# Appendix A. Fringe damping mistaken for absorption: GaN on sapphire

The attempt in Section A.2 is **wrong**. It assigns the whole decay of a reflectance trace to absorption, although part of the decay comes from a spread of film thickness across the probe spot. It therefore overestimates the extinction coefficient.

## A.1 Model and damping law

A film of thickness $d$ and complex index $N=n+ik$ grows on a semi-infinite transparent substrate of index $n_s$, under a gas of index 1. Both solids are treated as optically isotropic, with indices that stay constant during the run. Monochromatic light of vacuum wavelength $\lambda$ arrives at normal incidence. Waves vary as $\exp[i(2\pi Nz/\lambda-\omega t)]$, so $k>0$ means absorption. The signal is the reflected fraction of the incident power, free of thermal emission.

The setting is a model of GaN on sapphire at 405 nm and 1300 K. Its optical constants at this wavelength and temperature are assumed: $n$ = 2.5, $k$ = 0.02 and $n_s$ = 1.8. The local growth rate varies across the spot with an assumed relative standard deviation $s$ = 0.02. All numerical results belong to this model and are not measured properties of either material.

For a flat film of uniform thickness, the sum of the multiple reflections gives the amplitude coefficient

$$r=\frac{a+bE}{1+abE}=a+\frac{cE}{1+abE},\tag{1}$$

where

$$a=\frac{1-N}{1+N},\qquad b=\frac{N-n_s}{N+n_s},\qquad c=(1-a^2)\,b .$$

The round trip through the film contributes the factor

$$E=e^{4\pi iNd/\lambda}=e^{(i-\kappa)\varphi},\qquad \varphi=\frac{4\pi nd}{\lambda},\qquad \kappa=\frac{k}{n}.$$

The premise of a weakly reflecting buried interface means that $R=|r|^2$ is taken to first order in $b$. In the model $|b|$ = 0.163; Section A.6 gives the effect of the higher orders. To first order,

$$R=|a|^2+A_0\,e^{-\kappa\varphi}\cos(\varphi+\theta),\qquad A_0=2|ac|,\qquad \theta=\arg(a^*c).\tag{2}$$

The extrema of Eq. (2) satisfy $\tan(\varphi+\theta)=-\kappa$. Successive maxima are therefore $2\pi$ apart in $\varphi$, or $\lambda/2n$ = 81 nm apart in thickness, and their heights above $|a|^2$ fall in the same ratio as the envelope. Let $A_m$ be the envelope, the coefficient of the cosine, after $m$ fringes counted from the start of growth, at $\varphi=2\pi m$. Then

$$\frac{A_{m+1}}{A_m}=\exp\left(-\frac{2\pi k}{n}\right).\tag{3}$$

A positive growth rate, constant or not, maps time monotonically onto $\varphi$. It sets the times of the maxima and leaves their heights unchanged, so Eq. (3) yields $k/n$ without knowledge of the rate.

For any trace, define the mean decrement per fringe between fringes $p$ and $q>p$ as

$$D(p,q)=\frac{1}{q-p}\ln\frac{A_p}{A_q}.\tag{4}$$

## A.2 The attempt (wrong)

The attempt starts from the known $n$ and from the following fringe amplitudes, which are those of the model film, calculated from Eq. (7) below.

| Fringe $m$ | Amplitude $A_m$ |
|---|---|
| 1 | 0.1075 |
| 3 | 0.09129 |
| 5 | 0.07276 |
| 7 | 0.05444 |
| 9 | 0.03824 |

**Line 1.** Over the eight fringes from $m=1$ to $m=9$ the amplitude falls by a factor of 2.81, so $D(1,9)$ = 0.1292.

**Line 2.** Absorption reduces the amplitude by the factor $\exp(-2\pi k/n)$ per fringe, whatever the growth rate.

**Line 3.** The recorded decrement is therefore the absorptive one: $D(1,9)=2\pi k/n$.

**Line 4 (wrong answer).** It follows that $k/n$ = 0.0206 and $k$ = 0.0514. The power absorption coefficient $\alpha=4\pi k/\lambda$ is then 1.60 × 10⁴ cm⁻¹.

## A.3 The symptom

If Eq. (3) described the trace, $\ln A_m$ would be linear in $m$, and every pair of fringes would give the same decrement. The same readings, taken in four shorter windows, give four different values of the apparent extinction coefficient $k_{\rm app}=nD/2\pi$.

| Window $(p,q)$ | $D(p,q)$ | $k_{\rm app}$ |
|---|---|---|
| (1, 3) | 0.0818 | 0.0326 |
| (3, 5) | 0.1134 | 0.0451 |
| (5, 7) | 0.1450 | 0.0577 |
| (7, 9) | 0.1766 | 0.0703 |

The last value is more than twice the first, although $k$ is constant by premise. The decrement rises in equal steps of 0.0316, so $\ln A_m$ is a parabola that bends downward. The middle reading shows the same defect: an exponential through the two end points requires $A_5=\sqrt{A_1A_9}$ = 0.06412, and the tabulated amplitude is 13.5 % higher. The attempt could not reveal this, because an exponential can be passed through any two positive readings.

## A.4 The faulty line

Line 3 is the fault. Line 2 says that absorption produces damping, and Line 3 uses the converse, that all damping is absorption. The converse holds for the flat film of single thickness on which Eq. (2) rests, but fails for the model film, whose thickness spread increases during growth.

The detector averages over the spot, an operation written $\langle\cdots\rangle$, and the recorded fringe amplitude is $A_0|\langle E\rangle|$. Absorption fixes the local modulus $|E|$. By the triangle inequality $|\langle E\rangle|\le\langle|E|\rangle$, with strict inequality when the phase varies across the spot. Fringes from different parts of the spot then partly cancel, even in a transparent film.

At the ninth fringe the mean thickness is 729 nm and its standard deviation is 14.6 nm. The corresponding standard deviation of the phase is 1.13 rad, and Line 3 counts the resulting cancellation as absorbed light.

## A.5 The mended derivation

### Thickness spread

Let each part of the spot reflect as a flat film, and let the detector collect all the reflected power, so that it records $\langle R\rangle$. Let the spatial pattern of the growth rate stay fixed in time, while its mean may vary. The local thickness is then $d=\bar d\,(1+s\xi)$, where $\bar d$ is the mean thickness and $\xi$ is taken to be a standard normal variable. From here on the fringe index refers to the mean phase $\bar\varphi=4\pi n\bar d/\lambda$.

The Gaussian identity $\langle e^{u\xi}\rangle=e^{u^2/2}$ holds for complex $u$. With $u=(i-\kappa)s\bar\varphi$ it gives

$$\langle E\rangle=\exp\left[(i-\kappa)\bar\varphi+\tfrac12(i-\kappa)^2s^2\bar\varphi^2\right].\tag{5}$$

Since $(i-\kappa)^2=-(1-\kappa^2)-2i\kappa$, the average of Eq. (2) is

$$\langle R\rangle=|a|^2+A_0\exp\left[-\kappa\bar\varphi-\tfrac12(1-\kappa^2)s^2\bar\varphi^2\right]\cos\left(\bar\varphi-\kappa s^2\bar\varphi^2+\theta\right).\tag{6}$$

The extra phase $\kappa s^2\bar\varphi^2$ amounts to 0.0016 of a fringe at $m=9$. Equation (6) depends on time only through $\bar\varphi$. Its envelope at $\bar\varphi=2\pi m$ is

$$A_m=A_0\exp\left(-2\pi\kappa m-gm^2\right),\qquad g=2\pi^2(1-\kappa^2)s^2 .\tag{7}$$

Insertion in Eq. (4), with $q^2-p^2=(q-p)(q+p)$, gives the replacement for Line 3:

$$D(p,q)=\frac{2\pi k}{n}+g\,(p+q).\tag{8}$$

A plot of $D$ against $p+q$ is a straight line whose intercept measures absorption and whose slope measures the thickness spread. In Section A.3, $p+q$ advances by 4 from one window to the next, so the equal steps are $4g$.

How much of each decrement is absorption? In the plot of $D$ against $p+q$ for the model film, with $n$ = 2.5, $k$ = 0.02 and $s$ = 0.02, the four windows of Section A.3 lie on the rising line of Eq. (8), which meets the constant decrement of a film without spread, $2\pi k/n$ = 0.0503, only at $p+q=0$. Everything above that level comes from the thickness spread, and the attempt mistakes the value in the middle of the line, $D(1,9)$ = 0.1292, for its intercept.

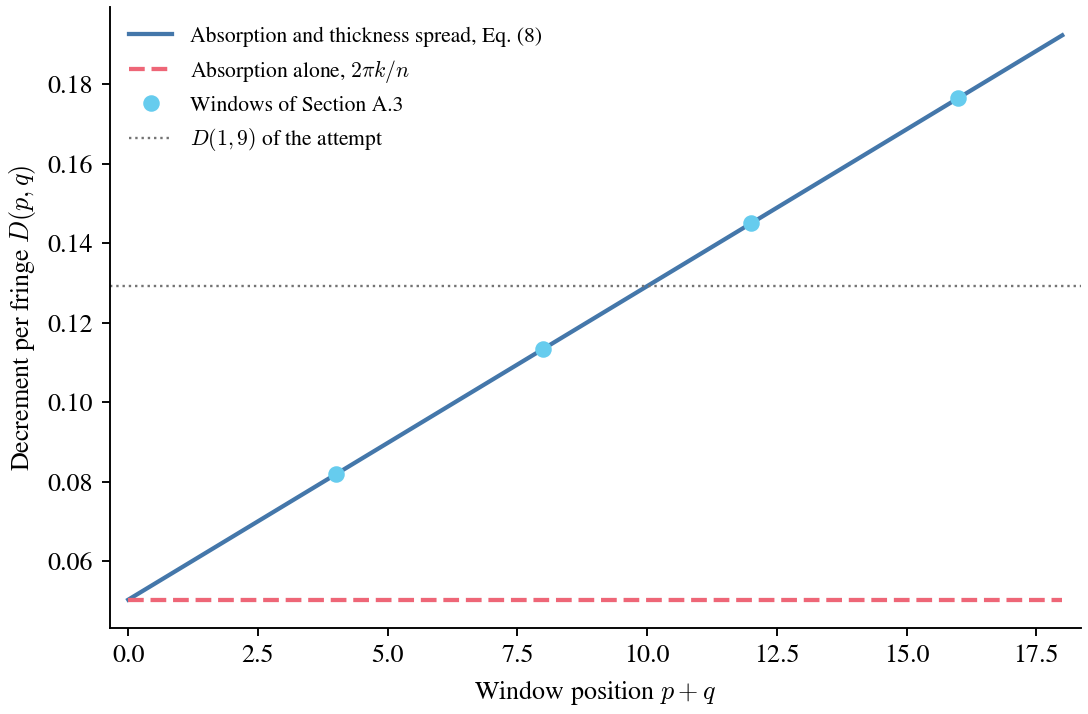

Any three fringes $p<m<q$ determine both unknowns:

$$\frac{k}{n}=\frac{(m+q)\,D(p,m)-(p+m)\,D(m,q)}{2\pi\,(q-p)},\qquad g=\frac{D(m,q)-D(p,m)}{q-p}.\tag{9}$$

The growth rate is absent from Eq. (9), so the mended method keeps the advantage of Eq. (3). The rate is also absent from Eq. (7). A second run at another mean rate with the same $s$ would reproduce the wrong answer of Line 4, and agreement between such runs is no evidence of absorption.

Equation (9) rests on constant indices, first order in $b$, a smooth surface and a Gaussian thickness spread proportional to $\bar d$. It also requires that $m$ be counted from zero thickness. If the count starts $m_0$ fringes late, the true value of $p+q$ is larger by $2m_0$, and the intercept becomes $2\pi\kappa+2gm_0$.

### Surface roughness

Roughness supplies another route to the same slip. Take a film without large-scale thickness spread, whose upper surface has a Gaussian height $h$ of zero mean and variance $\sigma^2$ above a flat buried interface. Adopt the phase-screen model: each surface element reflects as a flat film of thickness $d+h$, and the detector accepts the specular field, which is the average of the local fields referred to a fixed plane.

With $\beta=2\pi/\lambda$, a raised element shortens the round trip in the gas by $2h$ and lengthens that in the film by $2h$. To first order in $b$,

$$\langle r\rangle=\left\langle e^{-2i\beta h}\left(a+cE\,e^{2i\beta Nh}\right)\right\rangle=a\,e^{-2\beta^2\sigma^2}+cE\,e^{-2\beta^2\sigma^2(N-1)^2}.\tag{10}$$

The cross term of $|\langle r\rangle|^2$ has the envelope

$$A_m=A_0\exp\left(-2\pi\kappa m-2w\beta^2\sigma^2\right),\qquad w=1+(n-1)^2-k^2 .\tag{11}$$

If the variance grows as $\sigma^2=\sigma_1^2m$, every decrement gains the same amount $2w\beta^2\sigma_1^2$. The window test then shows nothing, and Eq. (9) returns the inflated value. With $\sigma$ known independently, the remedy is to multiply each amplitude by $\exp(2w\beta^2\sigma^2)$ before applying Eq. (4).

The symptom in this case lies in the mean level $R_0$, the part of the reflectance that carries no fringe phase. For a smooth film, expanding Eq. (1) in powers of $E$ and adding the squared moduli of the terms gives

$$R_0=|a|^2+\frac{|cE|^2}{1-|abE|^2}\ \ge\ \left(\frac{n-1}{n+1}\right)^2 .\tag{12}$$

The bound holds for every $k$, because $|a|^2=[(n-1)^2+k^2]/[(n+1)^2+k^2]$ increases with $k$. It holds at each thickness and so survives an average over thickness. For the rough film, the squared moduli of the two terms of Eq. (10) give, to second order in $b$,

$$R_0=|a|^2e^{-4\beta^2\sigma^2}+|cE|^2e^{-4\beta^2\sigma^2(w-1)} .\tag{13}$$

A mean level below the bound of Eq. (12) thus cannot come from absorption or thickness spread, whereas roughness can produce it.

## A.6 Size of the error

For the model film with thickness spread, $D(1,5)$ = 0.09764 and $D(5,9)$ = 0.1608. Equation (9) becomes

$$\frac{k}{n}=\frac{7D(1,5)-3D(5,9)}{8\pi},\qquad g=\frac{D(5,9)-D(1,5)}{8}.$$

It gives $k/n$ = 0.00800 and $g$ = 0.00790, hence $k$ = 0.0200 and $s$ = 0.0200, which are the assumed values.

| Quantity | Attempt (wrong) | Mended |
|---|---|---|
| $k/n$ | 0.0206 | 0.00800 |
| $k$ | 0.0514 | 0.0200 |
| $\alpha$ (cm⁻¹) | 1.60 × 10⁴ | 6210 |
| Round-trip power factor $e^{-2\alpha\bar d}$ at $m=9$ | 0.0977 | 0.405 |

The attempt overestimates $k$ by a factor of 2.57, an error of 157 %. Absorption accounts for 38.9 % of the decrement in Line 1. For a general window, Eq. (8) gives

$$k_{\rm app}-k=\pi n\,(1-\kappa^2)\,s^2\,(p+q).\tag{14}$$

For $\kappa<1$ the error is positive, and it grows when the window is extended to later fringes. A transparent film with the same spread would be assigned $k_{\rm app}$ = 0.0314 in the window (1, 9). For Line 3 to be correct within 10 % in that window, the model film would need $s$ below 0.50 %.

To test the first-order premise, take $R=|r|^2$ from Eq. (1) without expansion and average it numerically over $|\xi|\le 8$. Since $\theta/\pi$ = 1.004, the minima lie near $\bar\varphi=2\pi m$, and the amplitudes can be read as

$$A_m=\tfrac14\left[\langle R\rangle_{2\pi m-\pi}+\langle R\rangle_{2\pi m+\pi}-2\langle R\rangle_{2\pi m}\right],$$

where the subscript is $\bar\varphi$. Line 3 then gives $k$ = 0.0510, and Eq. (9) gives $k$ = 0.0198. The higher orders and this way of reading the amplitudes together shift the mended value by 1.2 %, less than a tenth of the error caused by the slip.

For the rough film, take $s=0$ and an assumed $\sigma_1$ = 5 nm, so that $\sigma$ = 15 nm at the ninth fringe. By Eq. (11), Line 3 gives $k_{\rm app}$ = 0.0356 in every window, which is 77.8 % too high. The mean level of Eq. (13) at the ninth fringe is 0.152, below the smooth-film bound of 0.184, and this identifies the extra damping as roughness within the model.